\section*{Random scission of a monodisperse resist: a wrong dispersity and its repair}

\textbf{Student.} My dispersity for irradiated poly($\alpha$-methylstyrene) is marked wrong, yet it tends to 2 at high dose.

\textbf{Lecturer.} It is wrong despite that limit. State your premises, then give the attempt.

\subsection*{The wrong attempt}

\textbf{Student.} I model the narrow polymer as linear chains of one molar mass $M_0$, long enough to be treated as continuous. Cuts fall independently and uniformly along them. Unzipping is suppressed, nothing crosslinks, and all fragments stay in the film. For a uniform absorbed dose $D$ (energy per mass) and a constant yield $G_s$ (moles of cuts per energy), the number of cuts per original chain is Poisson distributed with mean $x=G_sDM_0$. Each cut adds one molecule at fixed total mass, so the number average is
\begin{equation}\label{eq:mn}
\frac{M_n}{M_0}=\frac{1}{1+x}.
\end{equation}

Let $u=M/M_0$ be the reduced length of a fragment. Each of the two end pieces needs an uncut stretch $u$ followed by a cut, with density $xe^{-xu}$. An interior piece needs two cuts with none between, with density $x^2e^{-xu}$, and its starting point ranges over a length $1-u$. The number of fragments per original chain and unit $u$ is therefore
\begin{equation}\label{eq:n}
n(u)=\left[2x+x^2(1-u)\right]e^{-xu},\qquad 0<u<1.
\end{equation}
This is the second derivative of $(1-u)e^{-xu}$ with respect to $u$, so integration by parts gives the moments $S_k=\int_0^1u^kn(u)\,du$:
\begin{equation}
S_0=1+x-e^{-x},\qquad S_1=1-e^{-x},\qquad
S_2=\frac{2(e^{-x}-1+x)}{x^2}-e^{-x}.
\end{equation}
For the weight average and the dispersity $P=M_w/M_n$, I wrote
\begin{equation}\label{eq:wrong}
\frac{M_w^{\mathrm{wrong}}}{M_0}=\frac{S_2}{S_1},\qquad
P^{\mathrm{wrong}}=(1+x)\frac{S_2}{S_1}\qquad\mbox{(wrong)}.
\end{equation}

\subsection*{The symptom}

\textbf{Lecturer.} Let the dose vanish. Then $S_1=x+O(x^2)$ and $S_2=2x/3+O(x^2)$, so your unexposed film has a weight average of $2M_0/3$ and a dispersity of $2/3$. But $P-1$ is the variance of the molar mass, counted by number, divided by $M_n^2$. It cannot be negative.

\textbf{Student.} Perhaps Eq.~(\ref{eq:mn}) is the culprit. With $M_n/M_0=S_1/S_0$, my dispersity becomes $S_0S_2/S_1^2$, which respects that bound.

\textbf{Lecturer.} That tends to $4/3$ at zero dose, where all chains are identical and the answer must be 1. Check the mass instead: $S_1$ falls short of 1 by $e^{-x}$.

\subsection*{The faulty line}

\textbf{Student.} Where did that mass go? My integrals are right.

\textbf{Lecturer.} They are, but every piece in Eq.~(\ref{eq:n}) ends in at least one cut. A chain escapes cutting with probability $e^{-x}$. The faulty line is the first equality of Eq.~(\ref{eq:wrong}): it omits these survivors, so it gives the weight average of the cut material instead of the whole film.

\textbf{Student.} They sit at the single point $u=1$. A point contributes nothing to an integral.

\textbf{Lecturer.} This point carries a finite probability, so it enters as a separate term beside the density.

\subsection*{The mended derivation}

\textbf{Lecturer.} Survivors have $u^k=1$, so each full moment is $\mu_k=S_k+e^{-x}$. Now $\mu_1=1$ conserves mass, and $\mu_0=1+x$ recovers Eq.~(\ref{eq:mn}). The weight average is
\begin{equation}\label{eq:mw}
\frac{M_w}{M_0}=\frac{\mu_2}{\mu_1}=\frac{2(e^{-x}-1+x)}{x^2}.
\end{equation}

\textbf{Student.} How do I know nothing else is missing?

\textbf{Lecturer.} Count another way. The mean sum of squared reduced lengths, $\mu_2$, is the probability that two random points $s$ and $t$ on an original chain remain connected. That requires no cut between them:
\begin{equation}
\mu_2=\int_0^1\!\!\int_0^1e^{-x|s-t|}\,ds\,dt=2\int_0^1(1-u)e^{-xu}\,du,
\end{equation}
which reproduces Eq.~(\ref{eq:mw}). Dividing by Eq.~(\ref{eq:mn}) gives
\begin{equation}
P=\frac{2(1+x)(e^{-x}-1+x)}{x^2}=2-2\int_0^1ue^{-xu}\,du.
\end{equation}
The last integral decreases monotonically from $1/2$ toward zero as $x$ grows, so $P$ rises from 1 toward 2.

\subsection*{The size of the error}

\textbf{Student.} Does the omission matter at a finite dose?

\textbf{Lecturer.} Weighting cut and uncut material by mass gives $M_w=(1-e^{-x})M_w^{\mathrm{wrong}}+e^{-x}M_0$. The relative shortfall, the same for $M_w$ and $P$, is
\begin{equation}
\varepsilon=1-\frac{M_w^{\mathrm{wrong}}}{M_w}
=e^{-x}\,\frac{M_0-M_w^{\mathrm{wrong}}}{M_w}.
\end{equation}
It tends to $1/3$ at zero dose and vanishes at high dose, which is why your limit of 2 concealed the slip.

For our model of poly($\alpha$-methylstyrene), assume $M_0$ = 200 kg/mol and $G_s$ = 2.5 × 10⁻⁸ mol/J. The following values belong to that model, with molar masses in kg/mol.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$D$ (kJ/kg) & $x$ & uncut (\%) & $M_w^{\mathrm{wrong}}$ & $M_w$ & $P^{\mathrm{wrong}}$ & $P$ & $\varepsilon$ (\%) \\
\hline
20 & 0.1 & 90.5 & 131.7 & 193.5 & 0.72 & 1.06 & 32.0 \\
100 & 0.5 & 60.7 & 124.9 & 170.4 & 0.94 & 1.28 & 26.7 \\
200 & 1.0 & 36.8 & 116.4 & 147.2 & 1.16 & 1.47 & 20.9 \\
1000 & 5.0 & 0.7 & 63.2 & 64.1 & 1.90 & 1.92 & 1.4 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} My first two dispersities are impossible, but the third lies between 1 and 2.

\textbf{Lecturer.} It is still 20.9\% too low. At one cut per chain on average, the survivors you omitted hold 36.8\% of the mass and supply half of the weight average.

The dispersity is plotted here against $x=G_sDM_0$, its only parameter, with and without the survivors. The correct $P$ rises from 1 toward 2, while your $P^{\mathrm{wrong}}$ starts at $2/3$ and stays below the bound of 1 until $x\approx$ 0.63. The curves merge only after several cuts per chain, when hardly any chain survives uncut, so the high-dose limit cannot tell them apart.

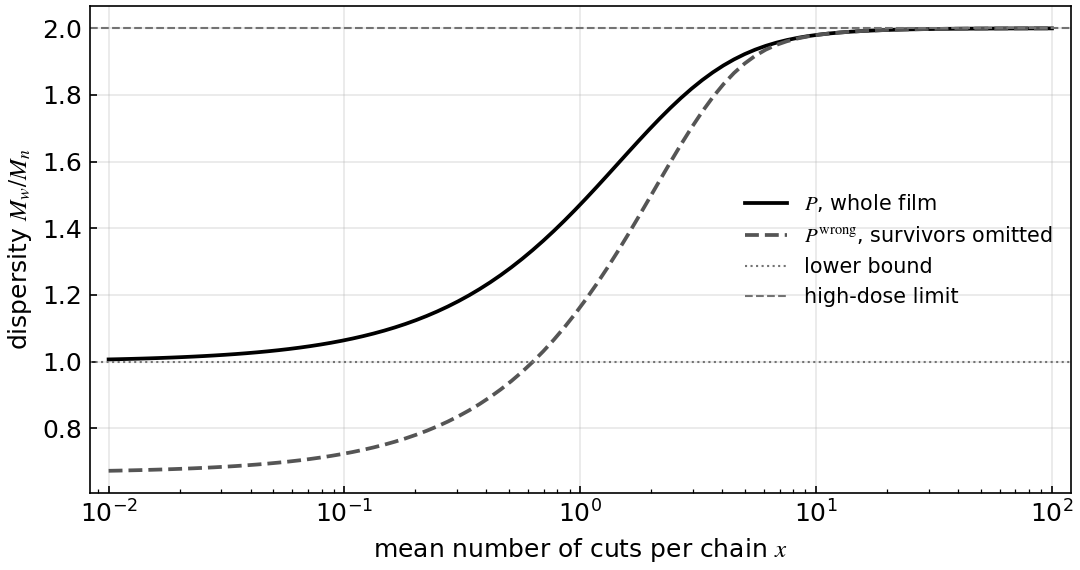

